# Polarisation-field error in photoemission band offsets

## Conventions and premises

An overlayer A fills $0<z<t$ on a substrate S that fills $z<0$. The free surface lies at $z=t$. The elementary charge is $e>0$, and $F$ is the $z$ component of the electric field in the overlayer, so a positive $F$ points towards the surface. The sample has one Fermi level $E_F$, and a level of energy $E$ has the binding energy $B=E_F-E$. The results hold under four premises.

1. The interface is abrupt and each material is homogeneous. The field $F$ is uniform, and the illumination changes no field in the sample.
2. The core levels and the valence-band edge of each material follow the electrostatic energy $-e\varphi(z)$ rigidly, where $\varphi$ is the potential.
3. Emitters at all depths are excited equally. Photoelectrons travel in straight lines and survive a path $\ell$ with probability $\exp(-\ell/L)$, with one attenuation length $L$ for both materials. Emission is normal to the surface unless an angle is stated.
4. Every thin slice of a material emits the same line shape $h$, centred on the local binding energy. This shape has unit area, zero mean and finite variance $w^2$. The position of a measured line means its centroid, marked by a bar.

## Problem 1. At which plane is the offset defined?

Express the valence-band offset through core-level binding energies. Find the error made when measured line positions replace the interface values.

**Solution.** *The plane.* In a field the band edges depend on $z$, so the offset is defined at the interface:

$$\Delta E_v=E_v^S(0)-E_v^A(0).$$

It is positive when the valence edge of the overlayer lies below that of the substrate.

*Why core levels can stand in for band edges.* Choose one core level in each material $X$, and let $K_X=E_v^X-E_{\rm core}^X$. By premise 2 this separation is independent of position and field; both separations are taken as known. Then $E_v^X(z)=E_F-B_X(z)+K_X$, and the Fermi level cancels in the offset:

$$\Delta E_v=B_A(0)-B_S(0)+K_S-K_A. \tag{1}$$

*What is measured instead.* Inserting the centroids $\bar B_A$ and $\bar B_S$ into (1) gives an apparent offset. Its error is

$$\delta=\Delta E_v^{\rm app}-\Delta E_v=[\bar B_A-B_A(0)]-[\bar B_S-B_S(0)]. \tag{2}$$

*The sign of the slope.* In the overlayer $\varphi(z)=\varphi(0)-Fz$. Electron levels therefore rise by $eFz$, and binding energies fall by the same amount:

$$B_A(z)=B_A(0)-eFz. \tag{3}$$

## Problem 2. Where does the overlayer line sit?

Find $\bar B_A-B_A(0)$ for any thickness.

**Solution.** *The weight.* An emitter at height $z$ lies at depth $t-z$ and contributes in proportion to $\exp[-(t-z)/L]$. The factor $\exp(-t/L)$ cancels on normalisation. With $u=t/L$ the normalised weight is

$$p(z)=\frac{\exp(z/L)}{L\,[\exp(u)-1]},\qquad 0<z<t,$$

and the measured line is

$$I(B)=\int_0^t p(z)\,h\big(B-B_A(z)\big)\,dz. \tag{4}$$

*Why the line shape drops out.* Since $h$ has unit area and zero mean, $\int B\,h(B-B_A(z))\,dB=B_A(z)$. The centroid of (4) is thus the average of $B_A(z)$ with weight $p$. Because (3) is linear, this average equals $B_A(\bar z)$, where $\bar z=\int_0^t z\,p(z)\,dz$ is the mean height of emission.

*The integral.* Integration by parts gives

$$\int_0^t z\exp(z/L)\,dz=Lt\exp(u)-L^2[\exp(u)-1].$$

Divide by $L[\exp(u)-1]$ and use $\exp(u)/[\exp(u)-1]=1+1/[\exp(u)-1]$. The result is

$$\bar z=t-L+\frac{t}{\exp(t/L)-1}, \tag{5}$$

$$\boxed{\;\bar B_A-B_A(0)=-eF\left[t-L+\frac{t}{\exp(t/L)-1}\right]\;} \tag{6}$$

A field pointing towards the surface lowers the measured binding energy below its interface value.

*Which end the distance is counted from.* The mean depth below the surface is $t-\bar z=L-t/[\exp(u)-1]$, which is less than $L$. The centroid therefore lies within $e|F|L$ of the surface value $B_A(t)$. Equation (1) asks for the value at the interface, and the distance that enters its error is $\bar z$.

## Problem 3. What do the two limits mean, and on which side do they err?

Find $\bar z$ for thin and thick layers, and bound it for all thicknesses.

**Solution.** *Thin layers.* Write (5) as $\bar z/L=u-1+u/[\exp(u)-1]$ and insert

$$\frac{u}{\exp(u)-1}=1-\frac u2+\frac{u^2}{12}+O(u^4).$$

The constant terms cancel, leaving

$$\bar z=\frac t2+\frac{t^2}{12L}+O\!\left(\frac{t^4}{L^3}\right).$$

For $t\ll L$ the magnitude of the shift tends to $e|F|t/2$. The weight is then flat, and the line reports the middle of the layer.

*Thick layers.* The last term of (5) decays as $t\exp(-t/L)$ for $t\gg L$, so the magnitude of the shift approaches $e|F|(t-L)$. The line then reports a plane one attenuation length below the surface. At fixed field this shift keeps growing with $t$, because that plane moves away from the interface.

*Both limits fall short.* The last term of (5) is positive, so $\bar z>t-L$. For the other limit, pair the points at equal distances $y$ above and below the middle:

$$\bar z-\frac t2=\int_0^{t/2}y\left[p\!\left(\frac t2+y\right)-p\!\left(\frac t2-y\right)\right]dy.$$

This is positive because $p$ increases with $z$. All emitters lie below the surface, so

$$\max\left(\frac t2,\;t-L\right)<\bar z<t. \tag{7}$$

*What thinning the layer achieves.* Let $D=eFt$ be the change of electron energy across the overlayer. By (7), the magnitude of the shift lies between $|D|/2$ and $|D|$. In a series of samples with a common field, the shift vanishes as $t\to0$. In a series with a common $D$, it tends to $-D/2$, and extrapolating to zero thickness leaves that amount in place.

## Problem 4. Can the spectrum reveal the field?

Find the variance of the line and the dependence of its centroid on the emission angle. Recover $B_A(0)$ from two angles.

**Solution.** *One function gives both moments.* Put $\kappa=1/L$ and

$$Z(\kappa)=\int_0^t\exp(\kappa z)\,dz=\frac{\exp(\kappa t)-1}{\kappa}.$$

Each derivative with respect to $\kappa$ brings down a factor $z$. Hence $\bar z=Z'/Z$, and the variance of the emission height is $v=Z''/Z-(Z'/Z)^2=d\bar z/d\kappa$. Differentiating (5) gives

$$v=L^2-\frac{t^2}{4\sinh^2(t/2L)}. \tag{8}$$

*The width.* Equation (4) is a convolution of $h$ with the distribution of local binding energies, so the variances add. The standard deviation $W$ of the line obeys

$$W^2=w^2+(eF)^2v. \tag{9}$$

With $w$ known, the width gives $|F|$ and leaves the sign open.

*Tilting increases the shift.* At an angle $\theta$ from the normal, the path to the surface is $(t-z)/\cos\theta$. Thus $L\cos\theta$ replaces $L$ in (5), and $\kappa$ increases. A variance is positive, so $d\bar z/d\kappa=v>0$, and the centroid moves further from the interface value. A longer attenuation length reduces the magnitude of the shift, but by (7) not below $e|F|t/2$.

*Two angles.* Let index 1 denote normal emission and index 2 tilted emission. The two equations $\bar B_{A,i}=B_A(0)-eF\bar z_i$ have the solution

$$eF=\frac{\bar B_{A,1}-\bar B_{A,2}}{\bar z_2-\bar z_1},\qquad B_A(0)=\bar B_{A,1}+g\,(\bar B_{A,1}-\bar B_{A,2}),\qquad g=\frac{\bar z_1}{\bar z_2-\bar z_1}. \tag{10}$$

The movement of the line between the two angles gives the field with its sign. The correction to the normal-emission line is $g$ times that movement.

*The cost of extrapolating.* In $B_A(0)$ the two centroids carry the coefficients $1+g$ and $-g$. If each has an independent standard uncertainty $\eta$, and $t$ and $L$ are known, the recovered value has the uncertainty

$$\eta_0=\eta\sqrt{(1+g)^2+g^2}. \tag{11}$$

## Problem 5. Does the substrate line stay put?

Let $s=-z$ be the depth below the interface. The substrate, of static permittivity $\varepsilon_S$, holds an electron gas of sheet density $n_s$ with a profile $f(s)$ normalised to unity. It holds no other space charge, and its field vanishes at great depth. Find the second bracket of (2), and then $\delta$.

**Solution.** *The band bending.* Let $U(s)$ be the rise of the electron energy above its interface value, so that $B_S(s)=B_S(0)-U(s)$ and $U(0)=0$. Poisson's equation reads $U''=-e^2n_sf/\varepsilon_S$. Integrating inwards from great depth gives

$$U'(s)=\frac{e^2n_s}{\varepsilon_S}\int_s^\infty f(s')\,ds'. \tag{12}$$

*Why the overlayer thickness drops out.* The overlayer attenuates all substrate electrons by the same factor $\exp(-t/L)$. The normalised weight is therefore $\exp(-s/L)/L$. Two integrations by parts give

$$\bar U=\frac1L\int_0^\infty U\exp(-s/L)\,ds=\int_0^\infty U'\exp(-s/L)\,ds=LU'(0)+L\int_0^\infty U''\exp(-s/L)\,ds.$$

The terms at infinity vanish because $U'$ is bounded. Inserting $U'(0)$ and $U''$ yields

$$\bar U=\frac{e^2n_s\lambda}{\varepsilon_S},\qquad \lambda=L\left[1-\int_0^\infty f(s)\exp(-s/L)\,ds\right]. \tag{13}$$

The remaining integral lies between 0 and 1, so $0<\lambda<L$.

*A definite profile.* Take the Fang–Howard form $f(s)=\tfrac12b^3s^2\exp(-bs)$, whose mean depth is $3/b$. Since $\int_0^\infty s^2\exp(-as)\,ds=2/a^3$ for $a>0$,

$$\lambda=L\left[1-\left(\frac{bL}{1+bL}\right)^3\right]. \tag{14}$$

*The two shifts compete.* The substrate line moves by $\bar B_S-B_S(0)=-\bar U$. With (2) and (6),

$$\delta=-eF\bar z+\bar U. \tag{15}$$

For $F>0$ and $n_s>0$ the bands rise on both sides of the interface. Both lines then move to lower binding energy, and their shifts enter the offset with opposite signs.

## Problem 6. Where does the field come from?

Let $P_A$ and $P_S$ be the $z$ components of the polarisation at zero field, and $\varepsilon_A$ the static permittivity of the overlayer. The interface plane carries no free or trapped charge. Find $F$, and the electron density at which $\delta$ vanishes.

**Solution.** *The boundary condition.* By Gauss's law the normal displacement is continuous:

$$\varepsilon_AF+P_A=\varepsilon_SF_S+P_S.$$

Here $F_S$ is the $z$ component of the field just below the interface. Since $s$ runs against $z$, equation (12) gives $F_S=-U'(0)/e=-en_s/\varepsilon_S$. With the bound sheet charge $\sigma=P_S-P_A$,

$$F=\frac{\sigma-en_s}{\varepsilon_A}. \tag{16}$$

*What lattice matching removes.* A lattice-matched layer on an unstrained substrate has no strain and hence no piezoelectric polarisation. The difference of the spontaneous polarisations remains in $\sigma$, so lattice matching does not imply $F=0$.

*A vanishing error does not imply flat bands.* Inserting (13) and (16) into (15) gives

$$\delta=-\frac{e\sigma\bar z}{\varepsilon_A}+e^2n_s\left(\frac{\bar z}{\varepsilon_A}+\frac{\lambda}{\varepsilon_S}\right). \tag{17}$$

For $\sigma>0$ and a fixed profile, the error rises linearly with $n_s$ from a negative value. It passes through zero at

$$n_s^*=\frac{\sigma/e}{1+\varepsilon_A\lambda/(\varepsilon_S\bar z)}. \tag{18}$$

This density is less than $\sigma/e$, so by (16) the field is still positive there. The error vanishes because the two lines are shifted equally.

## Problem 7. Lattice-matched InAlN on GaN

An InAlN layer of thickness 4 nm is lattice-matched to GaN, with the $c$ axis along $z$. For GaN take $\varepsilon_S/\varepsilon_0=$ 10.4, the static dielectric constant parallel to $c$ at 300 K (compiled value, Ioffe Institute). The following parameters are assumed, so the results are those of a model stack.

| Assumed parameter | Value |
|---|---|
| Bound charge $\sigma/e$, positive | 2.5 × 10¹³ cm⁻² |
| Overlayer permittivity $\varepsilon_A/\varepsilon_0$ | 10 |
| Attenuation length $L$ | 2.5 nm |
| Electron sheet density $n_s$ | 1.0 × 10¹³ cm⁻² |
| Mean depth $3/b$ of the electron gas | 2 nm |
| Standard deviation $w$ of a Gaussian $h$ | 0.3 eV |
| Uncertainty $\eta$ of each centroid | 0.02 eV |

(a) Find the shift of the overlayer line and compare it with the two limits. (b) Find the width of the line and the position of its maximum. (c) Evaluate the two-angle correction with $\cos\theta=$ 0.5. (d) Find the error of the offset. Repeat this for no electron gas and for an assumed density of 2.0 × 10¹³ cm⁻² with the same profile.

**Solution.** *(a) The shift.* Here $t/L=$ 1.6, and (5) gives $\bar z=$ 2.51 nm. Equation (16) gives $F=$ 0.271 V/nm, so the bands rise by $D=$ 1.09 eV across the layer. By (6), the centroid lies 0.682 eV below the interface binding energy.

The thin-layer limit gives 0.543 eV and the thick-layer limit 0.407 eV. Both fall short, as (7) requires.

At which thicknesses can either limit replace the full result (6)? The plot shows the magnitude of the shift against $t$ at fixed $F=$ 0.271 V/nm and $L=$ 2.5 nm: it leaves the thin-layer line and approaches the thick-layer line, always above both and below $D$. The better of the two limits misses most where they cross, at $t=2L=$ 5.0 nm, close to the present thickness, and there it falls short by 0.21 eV.

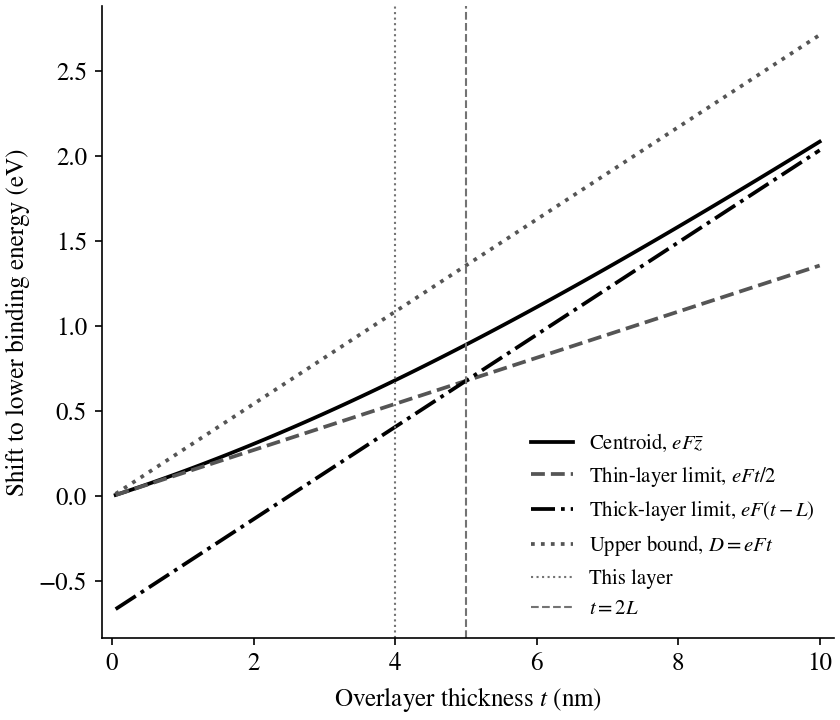

*(b) Centroid and maximum differ.* Equation (8) gives $\sqrt v=$ 1.09 nm. By (9), the field widens the line from a standard deviation of 0.3 eV to $W=$ 0.42 eV.

Maximising (4) numerically places the peak 0.766 eV below the interface binding energy. The peak is thus displaced further than the centroid. Applying the correction (6) to the peak position would leave the binding energy too low by 0.084 eV.

*(c) The movement with angle is smaller than the shift.* At the tilted direction $\bar z_2=$ 2.92 nm, and the centroid moves a further 0.111 eV towards lower binding energy. The factor in (10) is $g=$ 6.16, and $g$ times this movement restores the 0.682 eV found in (a). By (11), the recovered interface value has an uncertainty of 0.19 eV.

*(d) The offset.* Equation (14) gives $\lambda=$ 1.27 nm. Equations (13), (15) and (16) then give the following values.

| $n_s$ (cm⁻²) | $F$ (V/nm) | $-eF\bar z$ (eV) | $\bar U$ (eV) | $\delta$ (eV) |
|---|---|---|---|---|
| 0 | 0.452 | -1.14 | 0 | -1.14 |
| 1.0 × 10¹³ | 0.271 | -0.68 | 0.22 | -0.46 |
| 2.0 × 10¹³ | 0.090 | -0.23 | 0.44 | 0.21 |

By (18), the error changes sign at $n_s^*=$ 1.68 × 10¹³ cm⁻², between the last two rows. The three stacks share one interface offset, yet their apparent offsets span 1.35 eV.

For the 4 nm layer with $n_s=$ 1.0 × 10¹³ cm⁻², the substrate shift cancels part of the overlayer shift, and the apparent offset is too low by 0.46 eV. Any positive offset smaller than this would appear with the wrong sign. The interface offset of the model stack is the apparent offset plus 0.46 eV.